## Appendix: Selectivity lifetime with irreversible capture of vacated sites

### Premises and conventions

The non-growth area is divided into sites of equal area. At the end of a cycle each site is in one of three states: inhibited (I), empty (E) or covered by film (F). All sites follow the same probabilities, independently of their neighbours and of earlier cycles. One cycle consists of three steps in this order.

1. **Loss of inhibitor.** An inhibited site loses its inhibitor with probability $d$ and becomes empty.
2. **Capture.** A site that is empty after step 1 is lost to film with probability $q$. Film is never removed, so F is an absorbing state.
3. **Redosing.** An empty site that survived step 2 is refilled with inhibitor with probability $r$.

The parameters satisfy $0<d<1$, $0<q<1$ and $0<r\le 1$. The case $r=0$ is treated separately where it is used. Let $x_n$ and $y_n$ be the expected fractions of inhibited and empty sites after $n$ cycles. The surviving non-growth area is

$$A_n = x_n + y_n ,$$

and the film-covered fraction is $1-A_n$. The surface starts fully inhibited: $x_0=1$, $y_0=0$, hence $A_0=1$.

### The map for one cycle

After step 1 the inhibited fraction is $(1-d)x_n$ and the empty fraction is $y_n+d\,x_n$. Step 2 leaves the inhibited fraction unchanged and reduces the empty fraction to $(1-q)(y_n+d\,x_n)$. Step 3 moves a share $r$ of these empty sites back to the inhibited state. Therefore

$$x_{n+1} = (1-d)x_n + r(1-q)(y_n+d\,x_n),$$

$$y_{n+1} = (1-r)(1-q)(y_n+d\,x_n).$$

With the column vector $v_n=(x_n,y_n)^{\mathsf T}$ this is $v_{n+1}=Mv_n$, where

$$M=\begin{pmatrix} 1-d+rd(1-q) & r(1-q)\\ (1-r)(1-q)d & (1-r)(1-q)\end{pmatrix}.$$

### Trace, determinant and eigenvalues

The trace is

$$T = 1-d+rd(1-q)+(1-r)(1-q) = 1-d+(1-q)(1-r+dr).$$

In the determinant, the product of the diagonal elements is

$$(1-d)(1-r)(1-q)+rd(1-r)(1-q)^2 ,$$

and the product of the off-diagonal elements is $rd(1-r)(1-q)^2$. Their difference is

$$D=(1-d)(1-q)(1-r).$$

The characteristic equation $\lambda^2-T\lambda+D=0$ has the roots

$$\lambda_\pm=\frac{T\pm\sqrt{T^2-4D}}{2}.$$

The discriminant can be written as

$$T^2-4D=(M_{11}-M_{22})^2+4M_{12}M_{21}.$$

For $0<r<1$ the product $M_{12}M_{21}$ is positive. For $r=1$, $D=0$ and $T=1-qd>0$. In both cases the discriminant is positive, so the roots are real and distinct. Since $T>0$ and $D\ge 0$, they satisfy $0\le\lambda_-<\lambda_+$.

### An upper bound on the larger root

Adding the two equations of the map for the initial state gives

$$A_1 = 1-d+(1-q)d = 1-qd .$$

This quantity is related to the trace. Subtracting it from $T$ gives

$$T-(1-qd) = (1-q)(1-r+dr-d) = (1-q)(1-r)(1-d) = D,$$

so that

$$T=1-qd+D .$$

Let $p(\lambda)=\lambda^2-T\lambda+D$. Then

$$p(1-qd)=(1-qd)(1-qd-T)+D=-(1-qd)D+D=qdD\ge 0 .$$

The point $1-qd$ lies to the right of the minimum of $p$ at $T/2$, because

$$1-qd-\frac{T}{2}=\frac{1-qd-D}{2}>0 .$$

The last inequality follows from $D<1-d<1-qd$. A point to the right of the minimum at which $p\ge0$ cannot lie below the larger root. Hence

$$\lambda_+\le 1-qd<1 ,$$

with equality when $qdD=0$, which under the stated conditions means $r=1$. Perfect redosing thus gives the largest decay factor available at fixed $d$ and $q$.

### Decay of the surviving area

By the Cayley–Hamilton theorem, $M^2=TM-D\,\mathbb 1$. Applying this to $v_n$ and adding the two components gives

$$A_{n+2}=T A_{n+1}-D A_n .$$

Because the roots are distinct, the solution has the form $A_n=c_+\lambda_+^n+c_-\lambda_-^n$, with $\lambda_-^0=1$. The conditions $A_0=1$ and $A_1=1-qd$ fix the coefficients:

$$c_+=\frac{1-qd-\lambda_-}{\lambda_+-\lambda_-},\qquad c_-=1-c_+ .$$

The bound $\lambda_+\le1-qd$ implies $c_+\ge1$ and $c_-\le0$. With $\rho=\lambda_-/\lambda_+$, where $0\le\rho<1$,

$$\frac{A_{n+1}}{A_n}=\lambda_+\,\frac{c_++c_-\rho^{\,n+1}}{c_++c_-\rho^{\,n}}\;\longrightarrow\;\lambda_+\qquad(n\to\infty).$$

The denominator is at least $c_++c_-=1$, so the ratio is well defined. The surviving non-growth area therefore decays asymptotically by the factor

$$\boxed{\lambda=\lambda_+=\frac{T+\sqrt{T^2-4D}}{2}}$$

per cycle, with $T$ and $D$ as given above.

### Two measures of lifetime

The number of cycles in which the leading term falls by a factor $e$ follows from $\lambda^{N_e}=e^{-1}$:

$$N_e=-\frac{1}{\ln\lambda}.$$

The second measure is the mean lifetime of a site. Let $K$ be the cycle in which an initially inhibited site is captured. The site survives $n$ cycles with probability $P(K>n)=A_n$, so its mean lifetime is

$$\langle K\rangle=\sum_{n=0}^{\infty}A_n .$$

The sum converges because both eigenvalues are smaller than 1. Summing the recurrence over $n\ge0$ gives

$$\langle K\rangle-1-A_1=T(\langle K\rangle-1)-D\langle K\rangle ,$$

$$(1-T+D)\langle K\rangle=1+A_1-T .$$

From $T=1-qd+D$ and $A_1=1-qd$, the bracket on the left equals $qd$ and the right side equals $1-D$. Thus

$$\langle K\rangle=\frac{1-D}{qd}.$$

This result also holds for $r=0$: the eigenvalues are then $1-d$ and $1-q$, both below 1, and the recurrence is unchanged. In that case $D=(1-d)(1-q)$ and

$$\langle K\rangle_{r=0}=\frac{d+q-qd}{qd}=\frac1d+\frac1q-1 .$$

### Perfect redosing

For $r=1$ the determinant vanishes and $T=1-qd$. Consequently

$$\lambda=1-qd,\qquad \lambda_-=0,\qquad c_+=1,\qquad c_-=0,$$

and the surviving area is a single geometric sequence from the start:

$$A_n=(1-qd)^n,\qquad \langle K\rangle=\frac{1}{qd}.$$

A site is lost in a given cycle if its inhibitor leaves and the vacancy is captured before redosing. The probability of this sequence is $qd$. Perfect redosing refills surviving vacancies but does not recover captured ones, so the lifetime remains finite.

To express the decay as a selectivity, let $\theta_{\mathrm g}$ and $\theta_{\mathrm n}$ be the expected film-covered fractions of the growth and non-growth areas, and define

$$S=\frac{\theta_{\mathrm g}-\theta_{\mathrm n}}{\theta_{\mathrm g}+\theta_{\mathrm n}} .$$

The growth area is taken to be fully covered from the first cycle onward, so $\theta_{\mathrm g}=1$. With $\theta_{\mathrm n}=1-A_n$,

$$S_n=\frac{A_n}{2-A_n}\qquad(n\ge1).$$

This function increases with $A_n$. The requirement $S_n\ge S_*$ is therefore equivalent to

$$A_n\ge A_*=\frac{2S_*}{1+S_*}.$$

Taking logarithms of $(1-qd)^n\ge A_*$ and dividing by the negative number $\ln(1-qd)$ gives

$$n\le\frac{\ln A_*}{\ln(1-qd)} .$$

The largest permitted number of cycles is the integer part of the right side, provided that this is at least 1.

### Numerical illustration

Consider a model non-growth surface with $r=$ 1, $d=$ 0.01 and $q=$ 0.1. The general formula gives

$$\lambda= 0.9990 .$$

The corresponding lifetimes are $N_e=$ 999.5 cycles and $\langle K\rangle=$ 1000 cycles. Without redosing, the same $d$ and $q$ give a mean lifetime of 109.0 cycles.

The capture probability $q$ is varied in the figure at fixed $d=$ 0.01, and the curves show the mean lifetime $\langle K\rangle$ for three values of the redosing probability $r$. With perfect redosing the lifetime falls as $1/q$ throughout, whereas without redosing it levels off towards $1/d$ once $q$ is well above $d$. The curves meet at $q=1$, where every vacancy is captured before it can be refilled.

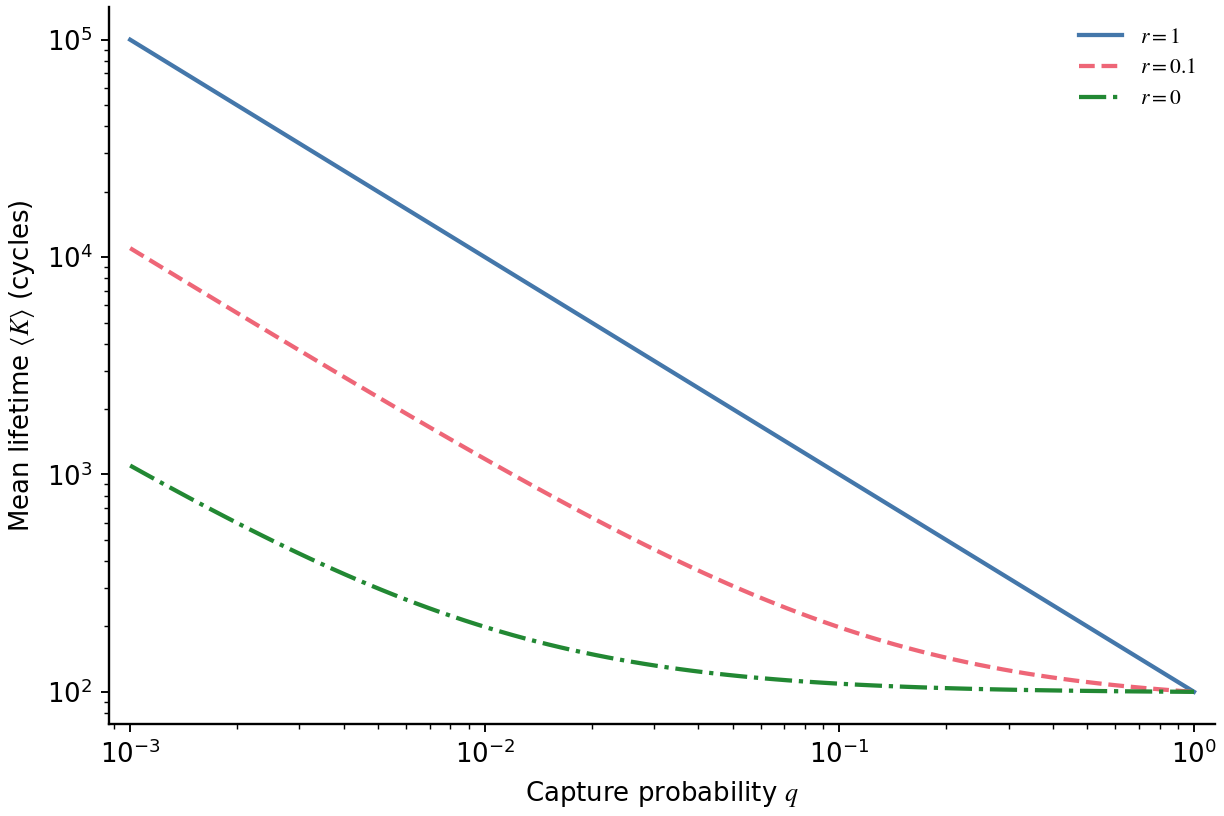

For a required selectivity $S_*=$ 0.9, the surviving area must be at least $A_*=$ 0.9474. The bound on the cycle number is 54.04, so the requirement is met through cycle 54. At that cycle $S_n=$ 0.9001; one cycle later it is 0.8984, below the required value.